# Solution key: Tafel asymmetry from a change of donor–acceptor distance

**Problem.** In an intramolecular phenol–amine at a metal electrode, oxidation of the phenol is coupled to proton transfer from oxygen to nitrogen. The equilibrium O–N distance changes by $\Delta R=R_{\rm ox}-R_{\rm red}$. Find the anodic transfer coefficient, its limits and crossovers, and values for $\Delta R=$ 0.05 Å at 298 K.

**Premises.**

- One pair of vibronic states takes part, in the weak-coupling (golden-rule) limit. The coupling is $V=V_0e^{-\alpha_{00}(R-R_{\rm red})}$.
- The solvent (reorganization energy $\lambda$) and the distance mode (mass $M$, angular frequency $\Omega$, force constant $K=M\Omega^2$) are classical and harmonic, with equal curvatures in both states.
- The metal has a constant density of states and $V_0$ is the same for all its levels. Level energies $\varepsilon$ are counted from the Fermi level, and $f=1/(1+e^{\varepsilon/k_BT})$.
- $e>0$, and $\eta>0$ drives oxidation. At $\eta=0$ the two states have equal free energy when the electron is at the Fermi level. One-way currents $j_a$ and $j_c$ are positive and refer to equal populations of the two states.
- The anodic transfer coefficient is $\beta=k_BT\,\partial\ln j_a/\partial(e\eta)$.

## Part 1. Dimensional analysis

$V_0$ and the density of states multiply $j_a$ and drop out of $\beta$. Six quantities remain: $\alpha_{00},\Delta R,K,\lambda,k_BT,e\eta$. They contain two independent dimensions, energy and length, so there are four groups:

$$\alpha_{00}\Delta R,\qquad \frac{K\Delta R^2}{k_BT},\qquad \frac{\lambda}{k_BT},\qquad \frac{e\eta}{k_BT}.$$

Part 2 shows that the second and third enter $\beta$ through one sum, $\Lambda/k_BT$, where

$$\Lambda=\lambda+\tfrac12K\Delta R^2 .$$

## Part 2. Rate to one metal level

Let $x=R-R_{\rm red}$. The energy gap between the oxidized and reduced states is

$$\Delta U=\Delta G+\Lambda+s-K\Delta R\,x,\qquad \Delta G=\varepsilon-e\eta .$$

In the reduced state $s$ and $x$ are independent Gaussian variables of zero mean, with variances $2\lambda k_BT$ and $k_BT/K$. The golden rule gives $k_a(\varepsilon)=(2\pi/\hbar)\langle V^2\delta(\Delta U)\rangle$.

The factor $e^{-2\alpha_{00}x}$ in $V^2$ is absorbed by completing the square. It contributes $e^{q}$ with $q=2\alpha_{00}^2k_BT/K$ and moves the mean of $x$ to $-2\alpha_{00}k_BT/K$. The mean gap therefore rises by

$$c=2\alpha_{00}\Delta R\,k_BT .$$

The variance of the gap is $2\lambda k_BT+K\Delta R^2k_BT=2\Lambda k_BT$. Hence

$$k_a(\varepsilon)=\frac{2\pi}{\hbar}\frac{V_0^2e^{q}}{\sqrt{4\pi\Lambda k_BT}}\exp\!\left[-\frac{(\Lambda+\varepsilon-e\eta+c)^2}{4\Lambda k_BT}\right].$$

At the Fermi level, $\varepsilon=0$, differentiation of the logarithm gives

$$\boxed{\beta_F=\frac12+\frac{\alpha_{00}\Delta R\,k_BT}{\Lambda}-\frac{e\eta}{2\Lambda}}$$

At $\eta=0$ the excess over one half is $\delta_F=\alpha_{00}\Delta R\,k_BT/\Lambda$. It has the sign of $\Delta R$.

## Part 3. Sum over metal levels

The anodic current is proportional to $\int(1-f)k_a\,d\varepsilon$. With $u=e\eta-c$ and $1-f=e^{\varepsilon/2k_BT}/[2\cosh(\varepsilon/2k_BT)]$,

$$j_a\propto e^{u/2k_BT}\,G(u),\qquad G(u)=\int_{-\infty}^{\infty}\frac{e^{-(\varepsilon-u)^2/4\Lambda k_BT}}{\cosh(\varepsilon/2k_BT)}\,d\varepsilon .$$

Therefore

$$\beta=\frac12+k_BT\,\frac{d\ln G}{du}.$$

$G$ is even, so $\beta(u)+\beta(-u)=1$, and $\beta=\frac12$ at $u=0$. The coefficient one half is thus found at $e\eta=c$, for any $\Lambda/k_BT$.

Shifting the integration variable by $u$ before differentiating gives the equivalent form

$$\beta=\frac{\int f(1-f)\,k_a\,d\varepsilon}{\int(1-f)\,k_a\,d\varepsilon},$$

which lies between 0 and 1.

**Cathodic branch.** At the crossing $\Delta U=0$, detailed balance gives $k_c=k_ae^{\Delta G/k_BT}$. Since $f=(1-f)e^{-\varepsilon/k_BT}$, it follows that $j_c=j_ae^{-e\eta/k_BT}$, and the cathodic coefficient is $1-\beta$. Comparing the branches at opposite overpotentials,

$$\ln\frac{j_a(\eta)}{j_c(-\eta)}=\ln\frac{G(e\eta-c)}{G(e\eta+c)} .$$

With the Fermi-level rates alone, the right side becomes $2\alpha_{00}\Delta R\,e\eta/\Lambda$. For $\Delta R>0$ and $\eta>0$ the anodic branch lies higher.

## Part 4. Small and large $\Delta R$, $K$ and $\lambda$

For the Fermi-level excess these three parameters share one group, $g=K\Delta R^2/2\lambda$:

$$\delta_F=\frac{\alpha_{00}\Delta R\,k_BT}{\lambda}\,\frac1{1+g}.$$

- **$g\ll1$** (small $\Delta R$, soft mode or large $\lambda$): $\delta_F=\dfrac{\alpha_{00}\Delta R\,k_BT}{\lambda}(1-g+\dots)$.
- **$g\gg1$** (large $\Delta R$, stiff mode or small $\lambda$): $\delta_F=\dfrac{2\alpha_{00}k_BT}{K\Delta R}\left(1-\dfrac1g+\dots\right)$.

The crossover is at $g=1$. As a function of $\Delta R$, the excess has its maximum there:

$$\Delta R^*=\sqrt{\frac{2\lambda}{K}},\qquad \delta_F^*=\frac{\alpha_{00}k_BT}{\sqrt{2\lambda K}} .$$

The force constant also enters the prefactor $e^q$. This tends to $1+q$ for a stiff mode and grows without bound as $K\to0$. The crossover $q=1$ is at $K=2\alpha_{00}^2k_BT$. The prefactor changes both branches equally and leaves $\beta$ unchanged.

## Part 5. Small and large $k_BT/\Lambda$

**Large $\Lambda/k_BT$, at fixed $u/k_BT$.** Differentiating $\ln G$ gives $\beta=\frac12+\langle\varepsilon-u\rangle/2\Lambda$. The average uses the integrand of $G$ as weight. To leading order this weight is $1/\cosh(\varepsilon/2k_BT)$, whose variance is $\pi^2(k_BT)^2$. The factor $e^{u\varepsilon/2\Lambda k_BT}$ shifts the mean to $\langle\varepsilon\rangle=\pi^2k_BT\,u/2\Lambda$. Thus

$$\beta=\frac12-\frac{u}{2\Lambda}\left(1-\frac{\pi^2k_BT}{2\Lambda}+\dots\right).$$

At $\eta=0$, where $u=-c$, the excess is $\delta_F(1-\pi^2k_BT/2\Lambda+\dots)$. At fixed $\alpha_{00}$, $K$ and $\lambda$ it starts linearly in $T$.

**Small $\Lambda/k_BT$, at fixed $\alpha_{00}\Delta R=a$.** The Gaussian in $G$ is now narrow. Expanding $1/\cosh$ about $\varepsilon=u$ to second order and setting $u=-c$ gives

$$\beta(\eta=0)=\frac12+\frac12\tanh a\left(1-\frac{\Lambda}{k_BT}\,\frac1{\cosh^2a}+\dots\right).$$

**Crossover.** Equating the leading excesses $ak_BT/\Lambda$ and $\frac12\tanh a$ gives

$$\Lambda_\times=\frac{2a\,k_BT}{\tanh a},$$

which tends to $2k_BT$ for small $a$.

## Part 6. Small and large $\alpha_{00}$ and $\eta$

**Small $\alpha_{00}$.** The excess at $\eta=0$ vanishes linearly, and the two branches become mirror images.

**Large $\eta$.** The current tends to a plateau $J$. Its missing fraction is $1-j_a/J=\langle f\rangle$, averaged over a Gaussian of mean $u-\Lambda$ and variance $2\Lambda k_BT$. With $y=e^{-\varepsilon/k_BT}$ one has $y-y^2<f<y$. For $u-4\Lambda\gg k_BT$ the term in $y^2$ drops out, and

$$1-\frac{j_a}{J}\simeq\beta\simeq e^{-(u-2\Lambda)/k_BT}.$$

**Crossover in $\eta$.** At $u=\Lambda$ the Gaussian is centred on the Fermi level. Since $f-\frac12$ is odd, $j_a=J/2$. Hence

$$e\eta_{1/2}=\Lambda+2\alpha_{00}\Delta R\,k_BT .$$

Beyond this point $\beta_F$ is negative, while the summed $\beta$ stays positive. On the plateaus $G(u)\propto e^{-u/2k_BT}$, so the logarithmic branch ratio tends to $2\alpha_{00}\Delta R$. The Fermi-level line $2\alpha_{00}\Delta R\,e\eta/\Lambda$ meets this limit at $e\eta=\Lambda$.

**Large $\alpha_{00}$, with $\Delta R>0$ and $\eta=0$.** Now $u=-c$ is large and negative. The relation $\beta(u)+\beta(-u)=1$ gives

$$1-\beta\simeq e^{-(c-2\Lambda)/k_BT},\qquad c-4\Lambda\gg k_BT.$$

The Fermi-level formula reaches 1 at $\alpha_{00}=\Lambda/(2\Delta R\,k_BT)$, which marks the crossover.

## Part 7. Numbers for the phenol–amine model

The assumed parameters are $\alpha_{00}=$ 25 Å⁻¹, $\lambda=$ 0.8 eV, $M=$ 100 amu and $\hbar\Omega=$ 20 meV. The results below belong to this model.

| Quantity | Value |
|---|---|
| $k_BT$ | 25.7 meV |
| $K$ | 9.57 eV Å⁻² |
| $\tfrac12K\Delta R^2$ | 12.0 meV |
| $\Lambda$ | 0.812 eV |
| $\alpha_{00}\Delta R$ | 1.25 |
| $\beta_F$ at $\eta=0$ | 0.540 |
| summed $\beta$ at $\eta=0$ | 0.535 |
| overpotential where $\beta=\frac12$ | 64.2 mV |
| overpotential of half plateau | 0.876 V |
| $\Delta R^*$ | 0.409 Å |
| $\delta_F^*$ | 0.164 |
| $\Lambda_\times$ | 75.7 meV |
| $\alpha_{00}$ where $\beta_F=1$ at $\eta=0$ | 316 Å⁻¹ |
| prefactor exponent $q$ | 3.35 |

At $|\eta|=$ 0.2 V the ratio $j_a(\eta)/j_c(-\eta)$ is 1.85 from the Fermi level alone and 1.71 after the sum over levels.

The summed $\beta$ and the Fermi-level $\beta_F$ cross at one half, at $\eta=$ 64.2 mV, and separate towards the plateau: $\beta_F$ passes through zero at the half-plateau overpotential, while the summed $\beta$ stays positive. Both are plotted against $\eta$ for $\Delta R=$ 0.05 Å and $T=$ 298 K, with the assumed model parameters held fixed.

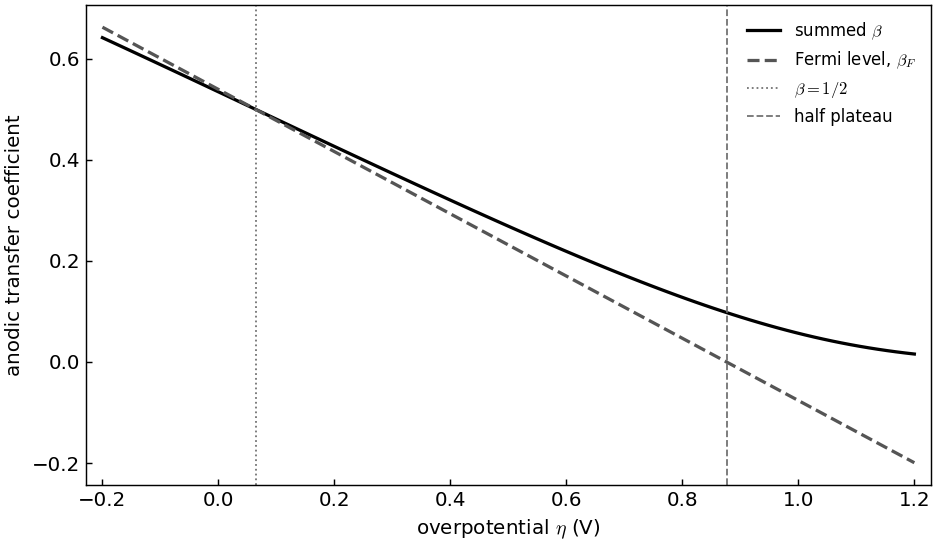

**Placement.** The model has $\Delta R<\Delta R^*$ and $\Lambda>\Lambda_\times$, so it lies on the small-$g$ and large-$\Lambda/k_BT$ sides of the crossovers. The sum over levels lowers the excess at $\eta=0$ and keeps its sign. If $\lambda$ were taken to zero, $\Lambda$ would fall to $\frac12K\Delta R^2$, which is below $\Lambda_\times$. The summed coefficient would then have crossed to the small-$\Lambda/k_BT$ side.

**Final answer.** At $\eta=0$ the anodic coefficient exceeds one half for $\Delta R>0$. One half is recovered at $e\eta=2\alpha_{00}\Delta R\,k_BT$.